# Spin–charge separation and the Wilson ratio of the Hubbard chain

**The statement under comment.** Below half filling, the low-energy Hamiltonian of the repulsive Hubbard chain splits into a charge part with velocity $u_\rho$ and a spin part with velocity $u_\sigma$. The Luttinger parameter of the spin part flows to $K_\sigma=1$, and the Wilson ratio at zero temperature is $R_W=2u_\rho/(u_\rho+u_\sigma)$, which tends to 2 as $U\to\infty$.

## 1. At "the Hubbard chain": premises and units

The model is

$$H=-t\sum_{j,s}\left(c^\dagger_{js}c_{j+1,s}+\text{h.c.}\right)+U\sum_j n_{j\uparrow}n_{j\downarrow}-h\,(N_\uparrow-N_\downarrow), \tag{1}$$

with $t>0$, $U>0$ and $s=\uparrow,\downarrow$. The lattice spacing is $d$, the chain is infinitely long, and the mean number of fermions per site lies in $0<n<1$. The field $h$ is half the Zeeman splitting, and responses are taken at $h\to0$. We set $\hbar=k_B=1$ until the numerical illustration.

At $U=0$ the band $-2t\cos kd$ is filled up to $k_F$. Define

$$k_F=\frac{\pi n}{2d},\qquad v_F=2td\sin\frac{\pi n}{2},\qquad g=Ud,\qquad y_0=\frac{g}{\pi v_F}. \tag{2}$$

In these units a velocity is an energy times a length, so the dimensionless coupling $y_0$ contains $Ud$. It takes the form $U/\pi v_F$ when $d=1$. Comments 2 to 6 assume $y_0\ll1$ and energies low enough for the band to be linearised about $\pm k_F$.

## 2. At "keep the slow terms": where the filling enters

With $x=jd$, write the lattice operator in terms of slowly varying right- and left-moving fields:

$$c_{js}=\sqrt d\,\left[e^{ik_Fx}\psi_{Rs}(x)+e^{-ik_Fx}\psi_{Ls}(x)\right].$$

The density of one species is then

$$\frac{n_{js}}{d}=\frac{n}{2d}+\rho_s+\left(e^{-2ik_Fx}O_s+\text{h.c.}\right),\qquad O_s=\psi^\dagger_{Rs}\psi_{Ls},$$

where $\rho_s$ is the smooth deviation from the mean. Since $\sum_j\to\int dx/d$, the interaction is $g$ times the integral of the product of the two densities.

The product contains four kinds of term. Constants and terms linear in $\rho_s$ shift the energy and the chemical potential. Terms with a single $O_s$ carry the phase $e^{\pm2ik_Fx}=e^{\pm i\pi nj}$. The umklapp term $O_\uparrow O_\downarrow$ and its conjugate carry $e^{\mp4ik_Fx}=e^{\mp2\pi inj}$. These two kinds average to zero against fields that vary slowly over the lengths $d/n$ and $d/(1-n)$. At $n=1$ the umklapp phase equals 1 on every site, which is why that filling is excluded. The fourth kind has no phase and remains:

$$H_U=g\int dx\,\left[\rho_\uparrow\rho_\downarrow+O_\uparrow O_\downarrow^\dagger+O_\uparrow^\dagger O_\downarrow\right]. \tag{3}$$

The first term is forward scattering. The other two are backscattering, in which fermions of opposite spin exchange their directions of motion.

## 3. At "bosonise": conventions and Klein factors

For fermions with a linear spectrum, the bosonisation identity reads

$$\psi_{\lambda s}=\frac{\eta_{\lambda s}}{\sqrt{2\pi a}}\,e^{-i(\lambda\phi_s-\theta_s)},\qquad \rho_s=-\frac{\partial_x\phi_s}{\pi}, \tag{4}$$

with $\lambda=+1$ for $R$ and $\lambda=-1$ for $L$, and with

$$[\phi_s(x),\partial_{x'}\theta_{s'}(x')]=i\pi\,\delta_{ss'}\,\delta(x-x').$$

The length $a$ is a short-distance cutoff. The Klein factors $\eta_{\lambda s}$ are Hermitian, square to 1 and anticommute with each other. In the same conventions the kinetic energy is

$$H_0=\frac{v_F}{2\pi}\sum_s\int dx\,\left[(\partial_x\theta_s)^2+(\partial_x\phi_s)^2\right].$$

In $O_s$ the field $\theta_s$ cancels, leaving $O_s=\eta_{Rs}\eta_{Ls}\,e^{2i\phi_s}/2\pi a$. Hence

$$O_\uparrow O_\downarrow^\dagger=\frac{\Gamma}{(2\pi a)^2}\,e^{2i(\phi_\uparrow-\phi_\downarrow)},\qquad \Gamma=\eta_{R\uparrow}\eta_{L\uparrow}\eta_{L\downarrow}\eta_{R\downarrow}.$$

Reversing four anticommuting factors takes six exchanges, so $\Gamma^\dagger=\Gamma$ and $\Gamma^2=1$. No other combination of Klein factors occurs in the Hamiltonian, so $\Gamma$ is conserved and can be replaced by an eigenvalue. We take $\Gamma=+1$. The other sign is converted into this one by the shift $\phi_\uparrow\to\phi_\uparrow+\pi/2$.

## 4. At "change to charge and spin fields": the origin of $\sqrt8$

Define

$$\phi_{\rho,\sigma}=\frac{\phi_\uparrow\pm\phi_\downarrow}{\sqrt2},\qquad \theta_{\rho,\sigma}=\frac{\theta_\uparrow\pm\theta_\downarrow}{\sqrt2},$$

with the upper sign for $\rho$ here and below. The transformation is orthogonal, so it preserves the commutators and the form of $H_0$. Forward scattering becomes a difference of squares:

$$g\rho_\uparrow\rho_\downarrow=\frac{g}{\pi^2}\,\partial_x\phi_\uparrow\,\partial_x\phi_\downarrow=\frac{g}{2\pi^2}\left[(\partial_x\phi_\rho)^2-(\partial_x\phi_\sigma)^2\right].$$

The backscattering phase is $2(\phi_\uparrow-\phi_\downarrow)=2\sqrt2\,\phi_\sigma=\sqrt8\,\phi_\sigma$, and the two conjugate terms of (3) add to twice a cosine. At $h=0$ the result is

$$H=H_\rho+H_\sigma+\frac{2g}{(2\pi a)^2}\int dx\,\cos\left(\sqrt8\,\phi_\sigma\right), \tag{5}$$

$$H_\nu=\frac1{2\pi}\int dx\,\left[u_\nu K_\nu(\partial_x\theta_\nu)^2+\frac{u_\nu}{K_\nu}(\partial_x\phi_\nu)^2\right]. \tag{6}$$

The interaction (3) contains no $\theta$, so the first coefficient in (6) keeps its free value, while the second changes by $\pm g/\pi$:

$$u_\nu K_\nu=v_F,\qquad \frac{u_\nu}{K_\nu}=v_F(1\pm y_0). \tag{7}$$

Multiplying and dividing these gives $u_\nu=v_F\sqrt{1\pm y_0}$ and $K_\nu=1/\sqrt{1\pm y_0}$. The projection onto slow fields was made to first order in $U$, so what has been established is

$$u_\nu=v_F\left(1\pm\frac{y_0}{2}\right)+O(y_0^2),\qquad K_\nu=1\mp\frac{y_0}{2}+O(y_0^2). \tag{8}$$

## 5. At "spin and charge separate": what separates

The charge fields commute with the spin fields, and the cosine contains no charge field. Thus (5) is a sum of two commuting operators. Energies add, and the partition function is a product. The charge density, meaning the density of particles, and the magnetisation density are

$$\rho_\uparrow+\rho_\downarrow=-\frac{\sqrt2}{\pi}\,\partial_x\phi_\rho,\qquad m=\rho_\uparrow-\rho_\downarrow=-\frac{\sqrt2}{\pi}\,\partial_x\phi_\sigma. \tag{9}$$

The Heisenberg equations of (6) are $\dot\phi_\nu=u_\nu K_\nu\,\partial_x\theta_\nu$ and $\dot\theta_\nu=(u_\nu/K_\nu)\,\partial_x\phi_\nu$. Together they give $\ddot\phi_\nu=u_\nu^2\,\partial_x^2\phi_\nu$, so in the quadratic theory each density obeys a wave equation with its own velocity.

The operator that adds a fermion factorises as well:

$$\psi^\dagger_{R\uparrow}\propto e^{i(\phi_\rho-\theta_\rho)/\sqrt2}\;e^{i(\phi_\sigma-\theta_\sigma)/\sqrt2}.$$

By (9) and the commutator, the first factor adds one unit of charge and no magnetisation, and the second adds one unit of magnetisation and no charge. Their right-moving disturbances drift apart at the speed $u_\rho-u_\sigma$, which is $v_Fy_0$ to first order.

The terms dropped in the linearisation do not undo this at long wavelengths. At $h=0$, exchanging $\uparrow$ and $\downarrow$ is a symmetry that reverses $\phi_\sigma$ and $\theta_\sigma$, and it forbids any term bilinear in a charge field and a spin field. Band curvature gives terms cubic in the gradients. They have one gradient more than (6), so their relative weight falls in inverse proportion to the wavelength.

## 6. At "the cosine is marginally irrelevant": the flow equations

Drop the index on $\phi_\sigma$ for this comment. In the imaginary-time path integral, integrate out the Gaussian field $\theta_\sigma$ and use the coordinates $\mathbf r=(x,u_\sigma\tau)$. The spin action becomes

$$S=\frac1{2\pi K_\sigma}\int d^2r\,(\nabla\phi)^2+\frac{y_\perp}{2\pi a^2}\int d^2r\,\cos\left(\sqrt8\,\phi\right),\qquad y_\perp=\frac{g}{\pi u_\sigma}.$$

The Gaussian part has the propagator $\pi K_\sigma/q^2$, whose Fourier transform gives $\langle[\phi(\mathbf r)-\phi(0)]^2\rangle=K_\sigma\ln(r/a)$ for $r\gg a$. A Gaussian average of an exponential then yields

$$\left\langle e^{i\beta\phi(\mathbf r)}e^{-i\beta\phi(0)}\right\rangle=\left(\frac ar\right)^{\beta^2K_\sigma/2}. \tag{10}$$

The length $a$ here is the same as in (4). With that choice, (10) at $K_\sigma=1$ and $\beta=2$ reproduces the free-fermion correlator $\langle O_s(\mathbf r)O_s^\dagger(0)\rangle=1/(2\pi r)^2$.

Now raise the cutoff from $a$ to $ae^{dl}$. At $\beta^2=8$ the exponent in (10) is $4K_\sigma$, so the cosine has scaling dimension $2K_\sigma$. It is integrated over two dimensions, and therefore

$$\frac{dy_\perp}{dl}=(2-2K_\sigma)\,y_\perp .$$

The change of $K_\sigma$ comes from the second-order term of $e^{-S}$, which is $\tfrac12(y_\perp/2\pi a^2)^2$ times a double integral of two cosines. Pairs of points with a separation between $a$ and $ae^{dl}$ must be absorbed into the new action. Use $\cos A\cos B=\tfrac12\cos(A+B)+\tfrac12\cos(A-B)$. The first part has dimension $8K_\sigma$, which exceeds 2 near $K_\sigma=1$, and it decays under the flow. In the second part, contract the fluctuations with (10) and expand the remaining slow field in the separation $\mathbf r$:

$$\cos(A-B)\to\left(\frac ar\right)^{4K_\sigma}\left[1-4(\mathbf r\cdot\nabla\phi)^2+\dots\right].$$

The 1 shifts the free energy. At $r=a$ the angular average of the next term is $-2a^2(\nabla\phi)^2$, and the shell has area $2\pi a^2dl$. Re-exponentiating gives

$$-\delta S=\frac14\left(\frac{y_\perp}{2\pi a^2}\right)^2(-2a^2)(2\pi a^2dl)\int d^2r\,(\nabla\phi)^2=-\frac{y_\perp^2\,dl}{4\pi}\int d^2r\,(\nabla\phi)^2 .$$

Comparison with the coefficient $1/2\pi K_\sigma$ shows that $d(1/K_\sigma)/dl=y_\perp^2/2$. The correction is isotropic in $\mathbf r$, so it leaves $u_\sigma$ unchanged. With $K_\sigma=1+y_\parallel/2$, the equations to second order in the couplings are

$$\frac{dy_\parallel}{dl}=-y_\perp^2,\qquad \frac{dy_\perp}{dl}=-y_\parallel y_\perp .$$

By (8), both couplings start at $y_0$ to first order. They then stay equal, $y_\parallel=y_\perp=y$, and $dy/dl=-y^2$ integrates to

$$y(l)=\frac{y_0}{1+y_0l},\qquad K_\sigma(l)=1+\frac{y(l)}2 . \tag{11}$$

For repulsion the cosine disappears and $K_\sigma\to1$, with corrections that fall as $1/l$, the inverse logarithm of the length scale.

## 7. At "$K_\sigma=1$": why it holds beyond first order

The equality of the two starting couplings was checked to first order. To go further, adopt the **Luttinger-liquid premise**: for $U>0$ and $0<n<1$, the long-distance theory is $H_\rho+H_\sigma$ without the cosine, as it is at the end of the flow (11). Its parameters $u_\nu$ and $K_\nu$ are renormalised, and operators keep their boson forms up to non-zero prefactors.

Spin rotation symmetry then fixes $K_\sigma$. By (4), the $2k_F$ parts of the longitudinal and transverse spin densities are built from operators such as

$$\psi^\dagger_{R\uparrow}\psi_{L\uparrow}\propto e^{i\sqrt2(\phi_\rho+\phi_\sigma)},\qquad \psi^\dagger_{R\uparrow}\psi_{L\downarrow}\propto e^{i\sqrt2(\phi_\rho-\theta_\sigma)} .$$

The Hamiltonian (6) is unchanged under $\phi\leftrightarrow\theta$ together with $K_\nu\to1/K_\nu$, so correlators of $\theta_\sigma$ follow from (10) with $1/K_\sigma$ in place of $K_\sigma$. The longitudinal correlation therefore decays as $|x|^{-K_\rho-K_\sigma}$ and the transverse one as $|x|^{-K_\rho-1/K_\sigma}$. At $h=0$ the Hamiltonian (1) is invariant under spin rotations, which turn one component into the other. The exponents must agree, and since $K_\sigma$ is positive,

$$K_\sigma=1\quad\text{at the fixed point.} \tag{12}$$

It follows that the spin part of (7) describes the starting point of the flow. At the fixed point the product $u_\sigma K_\sigma$ equals $u_\sigma$, which differs from $v_F$ already at first order in $y_0$.

## 8. At "the susceptibility": it belongs to the spin sector

The field adds $-h\int m\,dx$ to the Hamiltonian. By (9), it couples to the uniform part of $\partial_x\phi_\sigma$, which in the quadratic theory is independent of all modes with non-zero wave number. Inserting $\partial_x\phi_\sigma=-\pi m/\sqrt2$ in (6) gives the energy per length

$$e(m)=\frac{\pi u_\sigma}{4K_\sigma}\,m^2-hm .$$

Its minimum lies at $m=\chi h$, with

$$\chi=\frac{2K_\sigma}{\pi u_\sigma}. \tag{13}$$

No charge parameter enters. At $U=0$ this becomes $\chi_0=2/\pi v_F$, the density of states per length of both spin species at the Fermi level, as the Pauli susceptibility requires.

## 9. At "the specific heat": both sectors count

The canonical rescaling $\phi_\nu\to\sqrt{K_\nu}\,\phi_\nu$, $\theta_\nu\to\theta_\nu/\sqrt{K_\nu}$ removes $K_\nu$ from (6). Each sector is a set of oscillators with frequencies $u_\nu|q|$, one for each wave number $q$ of either sign. Its thermal energy per length is

$$\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac{u_\nu|q|}{e^{u_\nu|q|/T}-1}=\frac{T^2}{\pi u_\nu}\int_0^\infty\frac{z\,dz}{e^z-1}=\frac{\pi T^2}{6u_\nu}.$$

Differentiating with respect to $T$ and adding the two sectors gives a heat capacity per length $\gamma T$, with

$$\gamma=\frac\pi3\left(\frac1{u_\rho}+\frac1{u_\sigma}\right). \tag{14}$$

At $U=0$ this is $\gamma_0=2\pi/3v_F=(\pi^2/3)\chi_0$, the Sommerfeld value for the free fermions. The two boson modes thus account for the whole of their low-temperature entropy.

## 10. At "the Wilson ratio": the result and its range

Normalise the ratio to 1 for free fermions. Equations (13) and (14) give

$$R_W\equiv\frac{\chi/\chi_0}{\gamma/\gamma_0}=\frac{\pi^2}{3}\,\frac\chi\gamma=\frac{2K_\sigma/u_\sigma}{1/u_\rho+1/u_\sigma}=\frac{2K_\sigma u_\rho}{u_\rho+u_\sigma}. \tag{15}$$

With the fixed-point value (12),

$$\boxed{R_W=\frac{2u_\rho}{u_\rho+u_\sigma}} \tag{16}$$

The premises are $U>0$, $0<n<1$, spin rotation symmetry, the Luttinger-liquid premise, and the limits $h\to0$ and $T\to0$ at fixed $U$ in an infinite chain.

By (14), the right side of (16) is twice the fraction of the heat capacity carried by the spin mode. Hence $R_W<2$ for positive finite velocities, and $R_W>1$ if and only if the spin mode is the slower one. Inverting gives $u_\sigma/u_\rho=2/R_W-1$, so two equilibrium coefficients determine the ratio of the two propagation speeds.

## 11. At "weak coupling": two different slopes

Inserting the velocities (8) in (16) gives

$$R_W=1+\frac{y_0}{2}+O(y_0^2). \tag{17}$$

First-order perturbation theory in (1) gives a different slope. The interaction energy per length is $g$ times the product of the mean densities, or $g[(n/d)^2-m^2]/4$. Adding it to the kinetic cost $\pi v_Fm^2/4$ gives $\chi=\chi_0/(1-y_0)$, which is (13) with the starting values (7). The first-order changes of the two velocities cancel in (14), so this route gives $R_W=1+y_0$.

The flow connects the two answers. At temperature $T$, and for $h\ll T$, it ends when the cutoff $ae^l$ reaches the thermal length $u_\sigma/T$. This happens at $l=\ln(E_0/T)$, where $E_0=u_\sigma/a$. The remaining cosine has zero Gaussian average, because (10) vanishes at large $r$, and so it contributes nothing at first order. Using $K_\sigma(l)$ from (11) in (15) then gives, to first order in $y_0$ and $y(l)$,

$$R_W(T)=1+\frac{y_0}{2}+\frac12\,\frac{y_0}{1+y_0\ln(E_0/T)}. \tag{18}$$

Expanding in $y_0$ at fixed $T$ gives $1+y_0$. Letting $T\to0$ at fixed $y_0$ gives (17). The slope therefore depends on the order of the two limits. The last term of (18) has fallen to half its starting value at

$$T_*=E_0\,e^{-1/y_0}. \tag{19}$$

## 12. At "tending to 2": the velocities at strong coupling

The square root $\sqrt{1-y_0}$ of comment 4 vanishes at $y_0=1$, outside the premise $y_0\ll1$ under which it was obtained. The limit $U\to\infty$ needs its own expansion, in $t/U$.

**Charge.** For $U\gg t$ and $n<1$, the low-lying states have no doubly occupied site. Label each by the occupied sites and by the sequence of spins read along the chain. A hop to an empty neighbouring site leaves that sequence unchanged. The positions therefore move as free spinless fermions $f_j$, whose band is filled up to the wave number $\pi n/d$. To leading order the charge velocity is their Fermi velocity:

$$u_\rho=2td\sin\pi n . \tag{20}$$

At this order all spin sequences have the same energy.

**Spin.** The part of the hopping that makes site $j$ doubly occupied is

$$-t\,c^\dagger_{j\uparrow}c^\dagger_{j\downarrow}\left(B_{j-1,j}+B_{j,j+1}\right),\qquad B_{jj'}=c_{j\downarrow}c_{j'\uparrow}-c_{j\uparrow}c_{j'\downarrow}=B_{j'j}.$$

The intermediate state costs $U$, so second-order degenerate perturbation theory gives

$$H_2=-\frac{t^2}{U}\sum_j\left(B_{j-1,j}+B_{j,j+1}\right)^\dagger\left(B_{j-1,j}+B_{j,j+1}\right),$$

restricted to states without double occupancy. The operator $B_{j,j+1}$ is $\sqrt2$ times the operator that removes a normalised singlet from two adjacent sites, and it acts on the positions as $f_{j+1}f_j$. In the cross terms a pair is removed from the sites $j-1,j$ and restored on $j,j+1$, or the reverse. The newly occupied site must have been empty, so the pair keeps its place in the spin sequence.

Every term is thus twice the singlet projector $\tfrac14-\mathbf S_b\cdot\mathbf S_{b+1}$ of two consecutive spins, multiplied by an operator on the positions. The latter operators add up to $A_j^\dagger A_j$, where

$$A_j=f_jf_{j-1}+f_{j+1}f_j=(f_{j+1}-f_{j-1})f_j .$$

In the spinless Fermi sea, $G_p=\langle f_j^\dagger f_{j+p}\rangle=\sin(\pi np)/\pi p$ and $G_0=n$. In Wick's theorem the exchange contraction is proportional to $G_1-G_{-1}=0$, which leaves

$$\langle A_j^\dagger A_j\rangle=n(2n-2G_2)=2n\left[n-\frac{\sin2\pi n}{2\pi}\right].$$

There are $1/n$ sites for each bond of the spin sequence. Averaging $H_2$ over the positions therefore gives a Heisenberg chain:

$$H_{\rm spin}=J\sum_b\left(\mathbf S_b\cdot\mathbf S_{b+1}-\tfrac14\right),\qquad J=\frac{4t^2}{U}\left[n-\frac{\sin2\pi n}{2\pi}\right]. \tag{21}$$

Since $\sin z<z$ for $z>0$, the exchange $J$ is antiferromagnetic. For the infinite spin-$\tfrac12$ antiferromagnetic chain, the des Cloizeaux–Pearson result gives the lowest excitation energy as $(\pi J/2)|\sin q|$, with $q$ in units of the inverse spacing of the spins. That spacing is $d/n$ on average, so

$$u_\sigma=\frac{\pi Jd}{2n}=\frac{2\pi t^2d}{U}\left[1-\frac{\sin2\pi n}{2\pi n}\right]. \tag{22}$$

**The ratio.** To leading order in $t/U$, equations (20) and (22) give

$$\frac{u_\sigma}{u_\rho}=\frac{\pi t}{U\sin\pi n}\left[1-\frac{\sin2\pi n}{2\pi n}\right],\qquad R_W=\frac{2}{1+u_\sigma/u_\rho}\to2\quad(U\to\infty). \tag{23}$$

Both $\chi$ and $\gamma$ grow in proportion to $U$, and the share of the charge mode in the heat capacity goes to zero. The limit $T\to0$ must be taken first, so that $T\ll J$. In the opposite range $J\ll T\ll t$ the spins of (21) are free, with $m=(n/d)\tanh(h/T)$, and the Curie law $\chi=n/(dT)$ replaces (13).

## 13. At "tunable scattering length": lithium-6 in tubes

Take two internal states of $^6$Li, with atomic mass $M=$ 6.015 amu, as $\uparrow$ and $\downarrow$. The atoms are held in independent, uniform tubes with a lattice along the axis, at the filling $n=\tfrac12$. The field $h$ is half the difference between the chemical potentials of the two states. We restore $\hbar$ and $k_B$.

The model assumes a lattice spacing $d$ of 500 nm and a hopping $t/2\pi\hbar$ of 1 kHz. It also assumes a Gaussian orbital $w$ on each site, with a width $\ell_\perp$ of 70 nm in the two transverse directions and a width $\ell_z$ of 100 nm along the tube. All numbers below are results of this model.

In each direction the orbital is $(\pi\ell^2)^{-1/4}e^{-x^2/2\ell^2}$, and its fourth power integrates to $1/(\sqrt{2\pi}\,\ell)$. To first order in the scattering length $a_s$, the contact interaction of strength $4\pi\hbar^2a_s/M$ gives

$$U=\frac{4\pi\hbar^2a_s}{M}\int d^3r\,|w|^4=\frac{4\pi\hbar^2a_s}{(2\pi)^{3/2}M\ell_\perp^2\ell_z}.$$

This takes $a_s$ as small against the widths, and $U$ as small against the lowest oscillator spacing $\hbar^2/M\ell_z^2$. For the larger scattering length in the table, $a_s/\ell_\perp$ is 0.14 and $UM\ell_z^2/\hbar^2$ is 0.16.

At this filling $v_F=\sqrt2\,td/\hbar$, which is 4.44 mm/s. The weak coupling is $y_0=U/(\sqrt2\,\pi t)$, and the strong-coupling ratio (23) reduces to $u_\sigma/u_\rho=\pi t/U$. The weak-coupling column uses (8), the strong-coupling column uses (20) and (22), and both use (16).

| Quantity | Weak coupling | Strong coupling |
|---|---|---|
| $a_s$ (nm) | 0.2 | 10 |
| $U/2\pi\hbar$ (kHz) | 0.547 | 27.4 |
| $U/t$ | 0.547 | 27.4 |
| Expansion parameter | $y_0=$ 0.123 | $\pi t/U=$ 0.115 |
| $u_\rho$ (mm/s) | 4.72 | 6.3 |
| $u_\sigma$ (mm/s) | 4.17 | 0.72 |
| $R_W$ at $T\to0$ | 1.06 | 1.8 |

After 2 ms, right-moving charge and spin disturbances launched at the same point are 2.2 lattice spacings apart at weak coupling and 22 spacings apart at strong coupling.

For the weak-coupling column, assume the cutoff $a=d$, so that $E_0/k_B=\hbar u_\sigma/k_Bd$ is 63.7 nK. At a temperature of 0.2 nK, where $k_BT$ is 0.0071 of the Fermi energy $2t(1-\cos k_Fd)$, equation (18) for the linearised band gives $R_W(T)=$ 1.10. This lies between the fixed-point value 1.06 and the perturbative value 1.12, and it is closer to the latter, because the halfway temperature (19) is as low as 0.019 nK.

The fall of $R_W(T)$ on cooling is only logarithmic, as the plot of (18) for the weak-coupling column shows, with $y_0=$ 0.123 and $E_0/k_B=$ 63.7 nK held fixed. The curve passes midway between the perturbative value $1+y_0$ and the fixed-point value $1+y_0/2$ at $T_*$, and six decades lower in temperature it is still visibly above the fixed-point value.

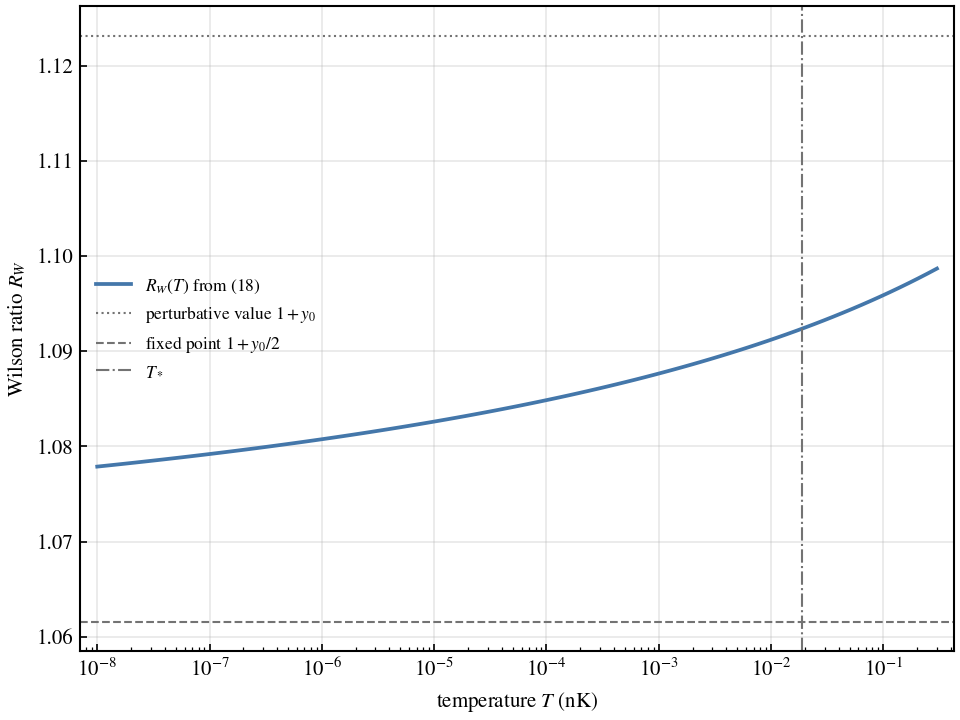

For the strong-coupling column, $J/k_B$ is 3.5 nK. The gas must be cooled to $T\ll J/k_B$ for the ratio to approach its fixed-point value of 1.8, at which the spin mode carries 90 percent of the heat capacity.